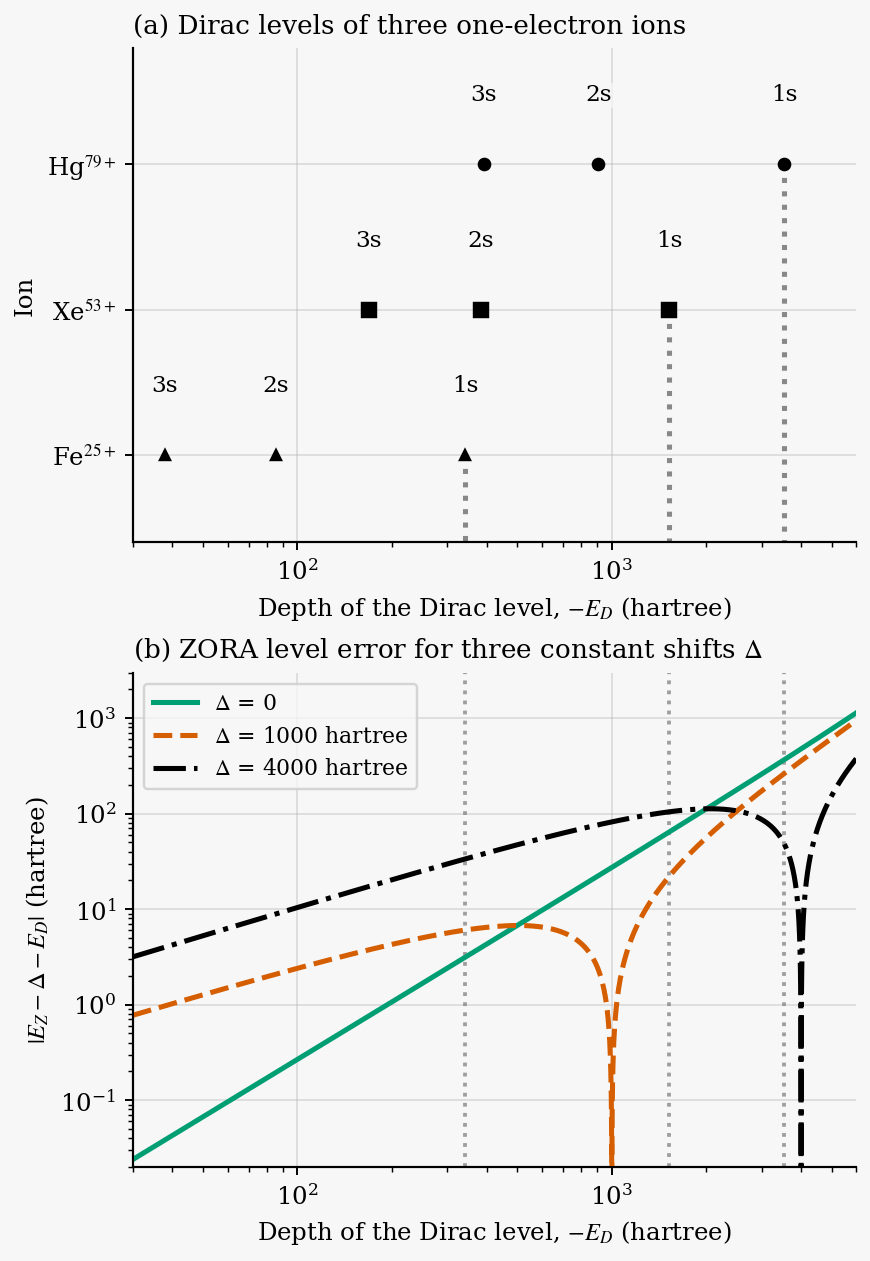

Let a one-electron ion with a point nucleus have a Dirac level at depth $d=-E_D$, measured from the rest energy. Add a constant $\Delta<2c^2$ to the potential, solve the zeroth-order regular approximation (ZORA) for its eigenvalue $E_Z$, and subtract $\Delta$ again. Which $\Delta$ leaves the smallest error?

**Claim.** Of any two shifts, the one numerically closer to $d$ is better, whatever the nuclear charge.

**Proof.** For a Coulomb potential, a uniform scaling of the coordinates maps the Dirac equation for the large component onto the shifted ZORA equation, with

$$
\frac{E_Z-\Delta}{E_D}=\frac{2c^2-\Delta}{2c^2-d}.
$$

Subtracting $E_D=-d$ from $E_Z-\Delta$ gives

$$
E_Z-\Delta-E_D=\frac{d\,(\Delta-d)}{2c^2-d}.
$$

At a given level, $d/(2c^2-d)$ is common to all shifts, so only $|\Delta-d|$ ranks them. ∎

Two error curves must therefore cross at the arithmetic mean of their shifts, and the speed of light drops out of the crossing point. In panel (b), the solid and dashed curves should meet at 500 hartree, the dashed and dash-dotted ones at 2500. They do. These crossings divide the axis into three intervals, each with its own best shift.

Now carry the mercury row of panel (a) down into panel (b). Its three levels fall into three different intervals: $\Delta=4000$ hartree is best for 1s, $\Delta=1000$ hartree for 2s, and $\Delta=0$ for 3s and all the shallower s levels above it. Even within a single ion, no drawn shift is best throughout.

The price of a compromise follows from the same ranking. Mercury's 3s level lies near $d=390$ hartree, so replacing $\Delta=0$ by $\Delta=4000$ hartree multiplies its error by $(4000-390)/390\approx9$, the vertical distance between the solid and dash-dotted curves at that depth. Towards shallower levels this ratio keeps growing, because the unshifted error falls as $d^2$ and the shifted ones only as $d$.